\section*{Question: How do I get the sticking probability and the Kisliuk parameter from an HF uptake curve, with error bars?}

I am working on an exercise about the modification step of atomic layer etching. A flat, hydroxylated Al$_2$O$_3$ surface is exposed to HF (molecular mass $m=20.006$ amu) at a pressure $p=0.010$ Pa, with gas and surface at $T=500$ K. After an exposure time $t$, the fluorine signal is divided by its saturated value to give the coverage $\theta$. The readings, made up for the exercise and rounded to two decimals, are:

\begin{center}
\begin{tabular}{c|cccccc}
$i$ & 1 & 2 & 3 & 4 & 5 & 6 \\
\hline
$t_i$ (s) & 0.5 & 1.0 & 1.5 & 2.0 & 2.5 & 3.0 \\
$\theta_i$ & 0.25 & 0.45 & 0.63 & 0.79 & 0.87 & 0.94
\end{tabular}
\end{center}

Each reading has an independent standard error $\sigma=0.01$, rounding included. In addition, the saturated signal has a standard error of 1\% and the calibration of the pressure gauge one of 5\%. Times and temperature are to be taken as free of error.

Langmuir uptake would make $-\ln(1-\theta)/t$ constant, but I find that it rises from 0.575 s$^{-1}$ at the first point to 0.938 s$^{-1}$ at the last. The exercise tells me to use a mobile precursor instead, with the sticking probability
\[
S=S_0\,\frac{1-\theta}{1-\theta+K\theta}.
\]
How do I find $S_0$ and $K$ without differentiating noisy data? And how do the three errors carry through to them, and to the time needed to reach a coverage $\theta_*=0.99$?

\section*{Answer}

The rate equation can be integrated to give time as a function of coverage, and that function is linear in two unknowns. A weighted linear fit then yields both parameters and their errors.

\subsection*{1. The model behind $S(\theta)$}

Take the surface to have $N$ equivalent sites per unit area, each a hydroxyl group. Assume that one HF molecule converts one site irreversibly, that the products leave without blocking sites, and that no fluorine goes below the surface. The fraction of converted, or filled, sites is $\theta$, with $\theta=0$ at $t=0$.

An arriving molecule is trapped into a mobile precursor state with probability $\alpha$, the same above empty and filled sites. At each site it visits, it does one of the following:
\begin{itemize}
\item Above an empty site it reacts with probability $p_a$, desorbs with probability $p_d$, or otherwise hops on.
\item Above a filled site it desorbs with probability $p_d'$, or otherwise hops on.
\end{itemize}
Assume further that these probabilities do not depend on coverage, that precursors do not interact, and that $\theta$ can be held fixed during the life of one precursor. Each visited site is taken to be filled with probability $\theta$, independently of earlier visits.

After a hop the molecule then faces the same odds as at the start. Its probability $P$ of reacting eventually therefore obeys
\begin{equation}
P=(1-\theta)p_a+\bigl[(1-\theta)(1-p_a-p_d)+\theta(1-p_d')\bigr]P .
\end{equation}
One minus the square bracket is $(1-\theta)(p_a+p_d)+\theta p_d'$. Solving for $P$ and putting $S=\alpha P$ gives your expression, the Kisliuk form:
\begin{equation}\label{eq:S}
S=S_0\,\frac{1-\theta}{1-\theta+K\theta},\qquad
S_0=\frac{\alpha\,p_a}{p_a+p_d},\qquad
K=\frac{p_d'}{p_a+p_d}.
\end{equation}
Thus $K$ is the chance that the walk ends at a filled site, per visit, divided by the same chance at an empty site.

\subsection*{2. The integrated dose law}

For an ideal gas of single HF molecules with a Maxwell distribution, held at constant pressure, the flux onto the surface is
\begin{equation}\label{eq:F}
F=\frac{p}{\sqrt{2\pi m k_BT}}=263\ \mathrm{nm^{-2}\,s^{-1}}.
\end{equation}
For the site density I assume a model surface with $n_s=3$ sites per hexagonal cell of the corundum basal plane. With the compiled lattice constant $a=4.7589$ \AA{} (Lallet 2009),
\begin{equation}
N=\frac{2n_s}{\sqrt3\,a^2}=15.3\ \mathrm{nm^{-2}}.
\end{equation}

The site balance is $N\,d\theta/dt=SF$. Define the time scale $\tau=N/(S_0F)$ and the reduced dose per site $D=t/\tau$. With Eq.~\eqref{eq:S} the balance becomes
\begin{equation}\label{eq:q}
\frac{dD}{d\theta}=1+\frac{K\theta}{1-\theta}\equiv q(\theta).
\end{equation}
Since $\theta/(1-\theta)=1/(1-\theta)-1$, integration from the empty surface gives, for $0\le\theta<1$,
\begin{equation}\label{eq:law}
\boxed{\;\frac{S_0Ft}{N}=(1-K)\,\theta-K\ln(1-\theta)\;}
\end{equation}
At $K=0$ this is linear uptake, $\theta=D$, until the surface is full at $D=1$. At $K=1$ it is Langmuir uptake, $\theta=1-e^{-D}$.

For $0<K<1$ the law can be solved for the coverage. With $u=1-\theta$ and $r=(1-K)/K$ it reads $ru+\ln u=r-D/K$. Exponentiating and multiplying by $r$ gives $ru\,e^{ru}=r\,e^{r-D/K}$, so
\begin{equation}\label{eq:W}
\theta(t)=1-\frac1r\,W\!\left(r\,e^{\,r-t/(K\tau)}\right),
\end{equation}
where $W$ is the principal branch of the Lambert function, defined by $We^W=z$. As $W(z)/z\to1$ for $z\to0$, the last empty sites disappear exponentially with time constant $K\tau$. The initial slope of the curve is $1/\tau$, so its two ends carry the two parameters.

\subsection*{3. Inverting the data}

Introduce $b=K\tau$ and rewrite Eq.~\eqref{eq:law} as
\begin{equation}\label{eq:lin}
t=\tau\,\theta+b\,g(\theta),\qquad
g(\theta)=-\ln(1-\theta)-\theta=\frac{\theta^2}{2}+\frac{\theta^3}{3}+\dots
\end{equation}
This is linear in $\tau$ and $b$. Write $g_i=g(\theta_i)$ and $q_i=q(\theta_i)$. Dividing the equations for readings 2 and 6 eliminates $\tau$ and gives a starting value,
\begin{equation}
K^{(0)}=\frac{t_6\theta_2-t_2\theta_6}{t_2g_6-t_6g_2}=0.287.
\end{equation}

To use all six readings we need weights, because the errors are in $\theta$ while Eq.~\eqref{eq:lin} predicts $t$. From here on I work to first order in the errors. If reading $i$ is too high by $\delta\theta_i$, then by Eq.~\eqref{eq:q} its residual at the true parameters is
\begin{equation}\label{eq:res}
e_i=t_i-\tau\theta_i-b\,g_i=-\tau\,q_i\,\delta\theta_i .
\end{equation}
Its standard deviation is $\tau q_i\sigma$, so the inverse-variance weights are proportional to $w_i=1/q_i^2$. Minimising $\sum_i w_ie_i^2$ at fixed weights gives the normal equations
\begin{equation}\label{eq:normal}
M\begin{pmatrix}\tau\\ b\end{pmatrix}=\begin{pmatrix}U\\ V\end{pmatrix},\qquad
M=\begin{pmatrix}A&B\\ B&C\end{pmatrix},
\end{equation}
with
\begin{equation}
\begin{gathered}
A=\sum_i w_i\theta_i^2,\qquad B=\sum_i w_i\theta_ig_i,\qquad C=\sum_i w_ig_i^2,\\
U=\sum_i w_i\theta_it_i,\qquad V=\sum_i w_ig_it_i .
\end{gathered}
\end{equation}
With $\Delta=AC-B^2$ the solution is
\begin{equation}
\tau=\frac{CU-BV}{\Delta},\qquad b=\frac{AV-BU}{\Delta},\qquad K=\frac b\tau .
\end{equation}

Weights computed from $K^{(0)}$ give $K=0.3085$. A second pass, with weights from that value, gives $K=0.3088$. I use the second pass throughout. Its sums are $A=0.5913$, $B=0.4394$, $C=0.4483$, $U=1.449$ s and $V=1.151$ s, with $\Delta=0.07205$. Hence
\begin{equation}
\tau=1.99\ \mathrm{s},\qquad b=0.615\ \mathrm{s},\qquad S_0=\frac{N}{F\tau}=0.0291.
\end{equation}

Putting these values into Eq.~\eqref{eq:W} gives the fitted coverages:

\begin{center}
\begin{tabular}{cccccc}
$t_i$ (s) & $\theta_i$ & $g_i$ & $q_i$ & $\theta(t_i)$ & $[\theta_i-\theta(t_i)]/\sigma$ \\
\hline
0.5 & 0.25 & 0.0377 & 1.103 & 0.240 & $0.98$ \\
1.0 & 0.45 & 0.1478 & 1.252 & 0.455 & $-0.49$ \\
1.5 & 0.63 & 0.3643 & 1.525 & 0.637 & $-0.67$ \\
2.0 & 0.79 & 0.7706 & 2.161 & 0.779 & $1.15$ \\
2.5 & 0.87 & 1.1702 & 3.065 & 0.877 & $-0.74$ \\
3.0 & 0.94 & 1.8734 & 5.833 & 0.938 & $0.23$
\end{tabular}
\end{center}

The squares in the last column add to $\chi^2=3.6$. Six readings and two parameters leave four degrees of freedom, so the expected value is 4 and the model accounts for the data. The best Langmuir curve, $\theta=1-e^{-t/\tau_L}$, has $\tau_L=1.42$ s and $\chi^2=124$ for five degrees of freedom, and the data reject it.

Set against the six readings, the Kisliuk curve of Eq.~\eqref{eq:W}, with $\tau=1.99$ s and $K=0.31$, follows them throughout, whereas the best Langmuir curve lies above the first three and below the last three. The plot of coverage against time also shows linear uptake ($K=0$) and Langmuir uptake ($K=1$) at the fitted $S_0$. Both start with the same slope $1/\tau$ as the Kisliuk curve and then separate from it on either side, so the effect of $K$ shows mainly at high coverage.

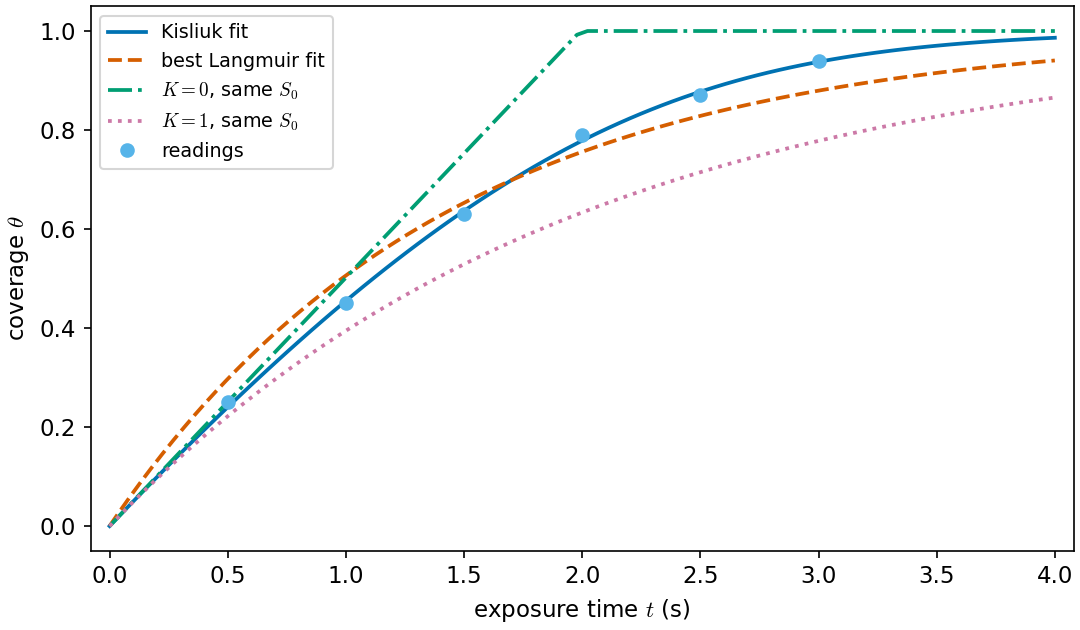

\subsection*{4. How the scatter carries through}

Insert $t_i=\tau\theta_i+bg_i+e_i$, with the true parameters, into the right side of Eq.~\eqref{eq:normal}. The first two terms return the true parameters. By Eq.~\eqref{eq:res} the third shifts the estimates by
\begin{equation}\label{eq:shift}
\begin{pmatrix}\delta\tau\\ \delta b\end{pmatrix}
=-\tau\,M^{-1}\sum_i\frac{\delta\theta_i}{q_i}\begin{pmatrix}\theta_i\\ g_i\end{pmatrix}.
\end{equation}
An error in the weights multiplies residuals that are already of first order, so it does not enter this equation.

For independent errors, $\langle\delta\theta_i\,\delta\theta_j\rangle=\sigma^2\delta_{ij}$, the vector sum in Eq.~\eqref{eq:shift} has covariance matrix $\sigma^2M$. Therefore
\begin{equation}\label{eq:cov}
\operatorname{Cov}(\tau,b)=\tau^2\sigma^2M^{-1}MM^{-1}
=\frac{\tau^2\sigma^2}{\Delta}\begin{pmatrix}C&-B\\ -B&A\end{pmatrix}.
\end{equation}
Using $\delta K=(\delta b-K\,\delta\tau)/\tau$, we obtain
\begin{equation}\label{eq:sK}
\begin{aligned}
\frac{\sigma_\tau}{\tau}&=\sigma\sqrt{\frac{C}{\Delta}}=0.025,\\
\sigma_K&=\sigma\sqrt{\frac{A+2KB+K^2C}{\Delta}}=0.035.
\end{aligned}
\end{equation}
The correlation coefficient of $\tau$ and $K$ is
\begin{equation}
\rho=-\frac{B+KC}{\sqrt{C\,(A+2KB+K^2C)}}=-0.91.
\end{equation}
It is negative because raising either $\tau$ or $K$ slows the uptake, so an increase in one can be partly offset by a decrease in the other. Since $S_0\propto1/\tau$, the correlation of $S_0$ with $K$ has the same size and is positive.

The determinant shows which readings fix the parameters. By Lagrange's identity,
\begin{equation}
\Delta=\sum_{i<j}w_iw_j\,\theta_i^2\theta_j^2\left(\frac{g_j}{\theta_j}-\frac{g_i}{\theta_i}\right)^2 .
\end{equation}
The series in Eq.~\eqref{eq:lin} shows that $g/\theta$ increases strictly with $\theta$. Any two distinct coverages between 0 and 1 thus make $\Delta$ positive, and each pair contributes through the square of its separation in $g/\theta$. Restricting the sums in Eq.~\eqref{eq:sK} to the first three readings, at the same $K$, gives $\sigma_K=0.12$, more than three times the error from all six.

\subsection*{5. Errors common to all readings}

\textbf{Saturated signal.} If this signal is underestimated by a fraction $\epsilon$, every coverage is too high by $\delta\theta_i=\epsilon\theta_i$. Define
\begin{equation}
G=\sum_i\frac{\theta_i^2}{q_i}=1.166,\qquad H=\sum_i\frac{\theta_ig_i}{q_i}=1.128.
\end{equation}
Equation~\eqref{eq:shift} then gives
\begin{equation}\label{eq:norm}
\begin{aligned}
\frac{\delta\tau}{\tau}&=-\frac{CG-BH}{\Delta}\,\epsilon=-0.376\,\epsilon,\\
\frac{\delta b}{\tau}&=-\frac{AH-BG}{\Delta}\,\epsilon=-2.15\,\epsilon,
\end{aligned}
\end{equation}
and so $\delta K=-2.03\,\epsilon$. A reference signal taken before saturation therefore biases $K$ downward, away from the Langmuir value. Repeating the six readings $n$ times against the same reference multiplies every sum by $n$. That divides the errors in Eq.~\eqref{eq:sK} by $\sqrt n$ but leaves Eq.~\eqref{eq:norm} unchanged.

\textbf{Pressure and site density.} Neither $p$ nor $N$ appears in the fit, so neither affects $\tau$ or $K$. They enter through $S_0=N/(F\tau)$, and with Eq.~\eqref{eq:F},
\begin{equation}
\frac{\delta S_0}{S_0}=\frac{\delta N}{N}-\frac{\delta p}{p}-\frac{\delta\tau}{\tau}.
\end{equation}
What the readings and the flux determine is the ratio $S_0/N=1/(F\tau)=0.190$ \AA$^2$. The value of $S_0$ itself belongs to the model surface and scales in proportion to the assumed $n_s$, which I hold fixed below.

\subsection*{6. The saturation time and the error budget}

With $g_*=g(\theta_*)=3.615$, the time to reach your target coverage is
\begin{equation}
t_*=\tau\theta_*+b\,g_*=4.20\ \mathrm{s}.
\end{equation}
Langmuir uptake with the same $S_0$ would take $\tau(\theta_*+g_*)=9.18$ s. Because $t_*$ is linear in $\tau$ and $b$, Eq.~\eqref{eq:cov} gives its error from the scatter, correlation included:
\begin{equation}
\sigma_{t_*}=\tau\sigma\sqrt{\frac{C\theta_*^2-2B\theta_*g_*+Ag_*^2}{\Delta}}=0.17\ \mathrm{s}.
\end{equation}
From Eq.~\eqref{eq:norm}, the saturated signal contributes $\delta t_*=\theta_*\,\delta\tau+g_*\,\delta b=(-16.2\ \mathrm{s})\,\epsilon$. The gauge calibration drops out of $t_*$ provided the exposure is made at the same pressure setting as the readings.

Taking the three sources of error as independent, we add them in quadrature:

\begin{center}
\begin{tabular}{l|ccc}
Source & error of $K$ & error of $S_0$ (\%) & error of $t_*$ (s) \\
\hline
Scatter of readings & 0.035 & 2.5 & 0.17 \\
Saturated signal & 0.020 & 0.4 & 0.16 \\
Pressure gauge & 0 & 5.0 & 0 \\
\hline
Total & 0.041 & 5.6 & 0.23
\end{tabular}
\end{center}

The scatter is the largest term for $K$, and the gauge is the largest for $S_0$. The inferred values, with one standard error, are
\begin{equation}
\begin{gathered}
K=0.31\pm0.04,\qquad S_0=0.0291\pm0.0016,\\
t_*=(4.20\pm0.23)\ \mathrm{s}.
\end{gathered}
\end{equation}

The four probabilities $\alpha$, $p_a$, $p_d$ and $p_d'$ enter the uptake through the two combinations in Eq.~\eqref{eq:S}, so these data cannot separate them. They do give a bound, since $p_a+p_d\le1$ implies $p_d'\le K$. On a filled surface the number of visits before desorption is geometrically distributed with mean $1/p_d'$. At the fitted $K$, a trapped molecule in this model therefore makes on average at least $1/K=3.2$ visits to filled sites before it leaves such a surface.